\paragraph{What ``light elastic contact'' presupposes.}
A rigid flat wafer presses on a polishing pad that carries $\eta$ summits per unit nominal area. All summits have the same radius of curvature $R$ and deform independently, without adhesion or friction, on a fixed base. The contact modulus is $E^*=E/(1-\nu^2)$, where $E$ and $\nu$ are the Young's modulus and Poisson ratio of the pad. The model adopts Hertz's laws, which follow from linear elasticity at small slopes, for every overlap $w>0$. The contact area and force of one summit are then
\begin{equation}
A_{\mathrm s}=\pi R w,\qquad F_{\mathrm s}=\tfrac43E^*R^{1/2}w^{3/2}.
\end{equation}

\paragraph{Where $\delta$ is measured from.}
Let $z_{\max}$ be the highest summit level and $s=z_{\max}-z$ the depth below it of a summit of height $z$. The approach $\delta$ is counted from first touch, so a summit with $s<\delta$ has overlap $\delta-s$. With $\phi(s)$ the probability density of depths, define
\begin{equation}
M_n(\delta)=\int_0^\delta(\delta-s)^n\phi(s)\,ds .
\end{equation}
The fraction of summits in contact is $M_0$. The real contact area per nominal area, $A$, and the nominal pressure, $p$, are
\begin{equation}\label{eq:Ap}
A=\pi\eta R\,M_1,\qquad p=\tfrac43\eta E^*R^{1/2}M_{3/2}.
\end{equation}
Since $dM_n/d\delta=nM_{n-1}$ for $n>0$, the local contact exponent is
\begin{equation}\label{eq:slope}
m=\frac{d\ln A}{d\ln p}=\frac23\,\frac{M_0M_{3/2}}{M_1M_{1/2}} .
\end{equation}

\paragraph{Why a few height levels do not suffice.}
If the pad has finitely many levels, the top one carries the whole load until $\delta$ reaches the second. In that interval $M_n=M_0\delta^n$, and Eq.~\eqref{eq:slope} gives $m=2/3$. A different light-load exponent therefore requires new summits to enter contact at arbitrarily small $\delta$.

A ladder of equally populated levels at depths $(j-1)\Delta$, $j=1,2,\dots$, shows the effect of this recruitment. At $\delta=(N-\tfrac12)\Delta$ there are $N$ levels in contact, with overlaps $\tfrac12\Delta,\dots,(N-\tfrac12)\Delta$, and $M_n$ is proportional to $\Delta^nS_n$, with $S_n=\sum_{j=1}^N(j-\tfrac12)^n$. Because $S_0=N$ and $S_1=N^2/2$,
\begin{equation}
m=\frac{4S_{3/2}}{3NS_{1/2}} .
\end{equation}
One level gives $2/3$, two give $(4-\sqrt3)/3$ = 0.756, and ten give 0.797. As $N\to\infty$ the Riemann sums $S_n/N^{n+1}$ tend to $1/(n+1)$, so $m\to4/5$.

\paragraph{The smallest model with a pure power law.}
Take a density made of a single term,
\begin{equation}\label{eq:model}
\phi(s)=\frac{(k+1)s^k}{L^{k+1}},\qquad 0<s\le L,
\end{equation}
where normalisation requires $k>-1$. The mean depth is $(k+1)L/(k+2)$, so the mean summit height above the lowest level is $\sigma=L/(k+2)$. The substitution $s=\delta t$ turns each $M_n$ into Euler's beta integral $B(k+1,n+1)$. For $u=\delta/L\le1$,
\begin{equation}\label{eq:Mn}
M_n=\frac{\Gamma(k+2)\,\Gamma(n+1)}{\Gamma(k+n+2)}\,L^n u^{k+n+1}.
\end{equation}
Insert this in Eq.~\eqref{eq:Ap}, using $\Gamma(5/2)=3\sqrt\pi/4$ and $L=(k+2)\sigma$:
\begin{equation}\label{eq:param}
A=A_0u^{k+2},\qquad p=g_k\,p_0\,u^{k+5/2},
\end{equation}
with
\begin{equation}
A_0=\pi\eta R\sigma,\qquad
p_0=\eta E^*\sqrt{\pi R\sigma^3},\qquad
g_k=\frac{(k+2)^{3/2}\,\Gamma(k+2)}{\Gamma(k+7/2)} .
\end{equation}
Eliminating $u$ gives, over the whole range $0<p\le g_kp_0$,
\begin{equation}\label{eq:law}
A=A_0\left(\frac{p}{g_kp_0}\right)^{m_k},\qquad
m_k=\frac{k+2}{k+5/2}=1-\frac1{2k+5}.
\end{equation}

\paragraph{How to read the exponents.}
The contacting fraction $M_0=u^{k+1}$ supplies $k+1$ powers of $\delta$. The area of a summit adds one more and its force adds $3/2$, which gives $k+2$ and $k+5/2$. The half power by which they differ appears in the mean pressure on the real contacts,
\begin{equation}
\frac pA=E^*\sqrt{\frac{\sigma}{\pi R}}\;g_k\,u^{1/2}\;\propto\;p^{1/(2k+5)} .
\end{equation}
For a uniform top, $k=0$,
\begin{equation}
A=\frac{\pi\eta R\,\delta^2}{2L},\qquad
p=\frac{8\eta E^*R^{1/2}\delta^{5/2}}{15L},\qquad A\propto p^{4/5},
\end{equation}
in agreement with the limit of the ladder. As $k\to-1$, the fraction $u^{k+1}$ tends to one at any $u>0$: the summits collect at the top level, and $m_k\to2/3$.

\paragraph{From the model to the general statement.}
Let the density be $\phi(s)=Cs^k\psi(s)$, with a constant $C>0$, $k>-1$ and $\psi\to1$ as $s\to0$. Suppose that $|\psi-1|\le\epsilon<1$ for $0<s<\delta$. The weight $(\delta-s)^ns^k$ is positive there, so
\begin{equation}
1-\epsilon\le\frac{M_n}{C\,B(k+1,n+1)\,\delta^{k+n+1}}\le1+\epsilon .
\end{equation}
Equation~\eqref{eq:slope} contains four such moments, hence
\begin{equation}
\left(\frac{1-\epsilon}{1+\epsilon}\right)^2\le\frac{m}{m_k}\le\left(\frac{1+\epsilon}{1-\epsilon}\right)^2 .
\end{equation}
As $\delta\to0$, $\epsilon$ can be taken to zero. Thus $p\propto\delta^{k+5/2}$ and $A\propto p^{(k+2)/(k+5/2)}$ hold asymptotically for every density of this form. ``Light'' means that $\psi$ stays near one over the depths the wafer has reached. The model of Eq.~\eqref{eq:model} is the case $\epsilon=0$ for all $\delta\le L$.

\paragraph{In what sense large $k$ is a fresh pad.}
Model a fresh pad by an exponential tail of heights, and measure $z=L-s$ from the lowest level. Let $k$ grow at fixed $\sigma$, so that $z_{\max}=(k+2)\sigma$ recedes. The height density becomes
\begin{equation}
\frac{k+1}{(k+2)\sigma}\left[1-\frac{z}{(k+2)\sigma}\right]^k\longrightarrow\frac{e^{-z/\sigma}}{\sigma}.
\end{equation}
Stirling's formula gives $g_k\to1$, and Eq.~\eqref{eq:law} becomes linear:
\begin{equation}
A_\infty=A_0\frac p{p_0}=\frac p{E^*}\sqrt{\frac{\pi R}{\sigma}},\qquad p\le p_0 .
\end{equation}
Where both laws apply, the finite-$k$ area differs from this according to
\begin{equation}\label{eq:ratio}
\ln\frac{A}{A_\infty}=\frac{\ln(p_0/p)}{2k+5}-m_k\ln g_k .
\end{equation}
The right side vanishes as $k\to\infty$ at fixed load, but diverges as $p\to0$ at fixed $k$. The two limits do not commute, and a large $k$ represents the long tail at loads for which $\ln(p_0/p)\ll2k+5$.

\paragraph{The model in numbers.}
Assume a model pad with $E^*$ = 200 MPa, $R$ = 100 $\mu$m, $\eta$ = 100 mm$^{-2}$ and $\sigma$ = 2 $\mu$m. Then $A_0$ = 0.0628 and $p_0$ = 1.00 MPa. At a nominal pressure of 10 kPa, every finite $k$ in the table has $u<1$, so Eqs.~\eqref{eq:Mn}--\eqref{eq:law} apply.

\begin{center}
\begin{tabular}{cccccc}
\hline
$k$ & $m_k$ & $g_k$ & $u$ & $A$ (\%) & $p/A$ (MPa)\\
\hline
0 & 0.800 & 0.851 & 0.169 & 0.179 & 5.58\\
1 & 0.857 & 0.893 & 0.277 & 0.133 & 7.50\\
5 & 0.933 & 0.950 & 0.545 & 0.0894 & 11.2\\
50 & 0.990 & 0.993 & 0.916 & 0.0659 & 15.2\\
$\infty$ & 1 & 1 & 1 & 0.0627 & 16.0\\
\hline
\end{tabular}
\end{center}

At equal load and mean height, the uniform top has 2.86 times the contact area of the exponential tail, and its mean contact pressure is lower by the same factor. Doubling the load multiplies its area by $2^{4/5}$ = 1.74, against 2 for the tail. At $k$ = 50 the exponent is within one per cent of unity, yet the area exceeds $A_\infty$ by 5.2\%, with the larger contribution coming from the load term in Eq.~\eqref{eq:ratio}.

The ratio $A/A_\infty$ rises as the load falls for every finite $k$, along a straight line of slope $-1/(2k+5)$ on the logarithmic axes of the figure. The lines are drawn against $p$ for the four finite $k$ of the table, all with $\sigma$ = 2 $\mu$m and $p_0$ = 1.00 MPa. The uniform top departs fastest from the exponential tail, while the line for $k$ = 50 stays close to it over the whole range shown.

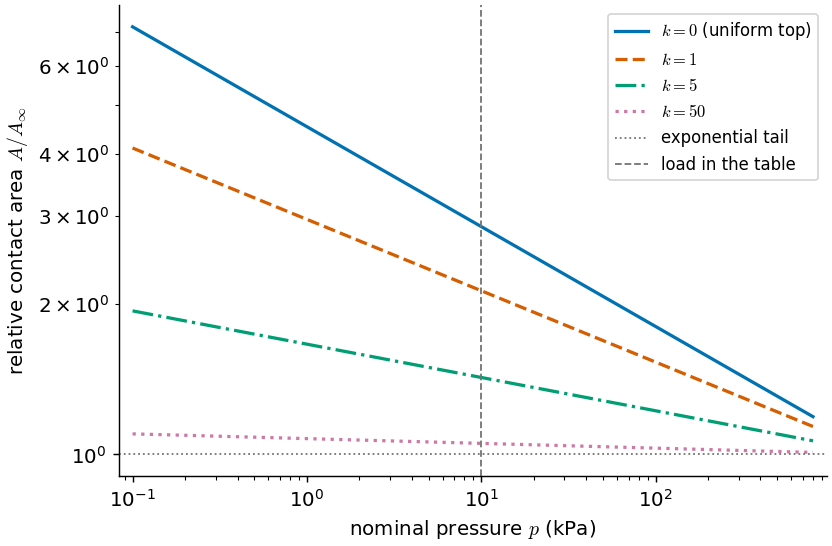

\paragraph{Two meanings of ``truncated''.}
First, discard the summits of the exponential pad that stand above $z_{\max}$. The remaining density is proportional to $e^{s/\sigma}$, which is finite and nonzero at the top, so $k=0$. For $\delta\le z_{\max}$ and $x=\delta/\sigma$, the moments are proportional to $\sigma^ne^x\gamma(n+1,x)$, where $\gamma(a,x)=\int_0^xt^{a-1}e^{-t}\,dt$. Equation~\eqref{eq:slope} gives
\begin{equation}
m(x)=\frac23\,\frac{\gamma(1,x)\,\gamma(5/2,x)}{\gamma(2,x)\,\gamma(3/2,x)} .
\end{equation}
This tends to $4/5$ as $x\to0$, as the general statement requires, and to 1 as $x\to\infty$. At $x$ = 0.1, 1 and 5 it equals 0.804, 0.844 and 0.975.

Second, lower those summits to $z_{\max}$ while keeping their radius. A finite fraction $e^{-z_{\max}/\sigma}$ now sits at $s=0$. It contributes a term of order $\delta^n$ to $M_n$, while the other summits contribute order $\delta^{n+1}$, so the light-load exponent is $2/3$. The same cutoff height thus gives $4/5$ when the tall summits are removed and $2/3$ when they accumulate at the cutoff.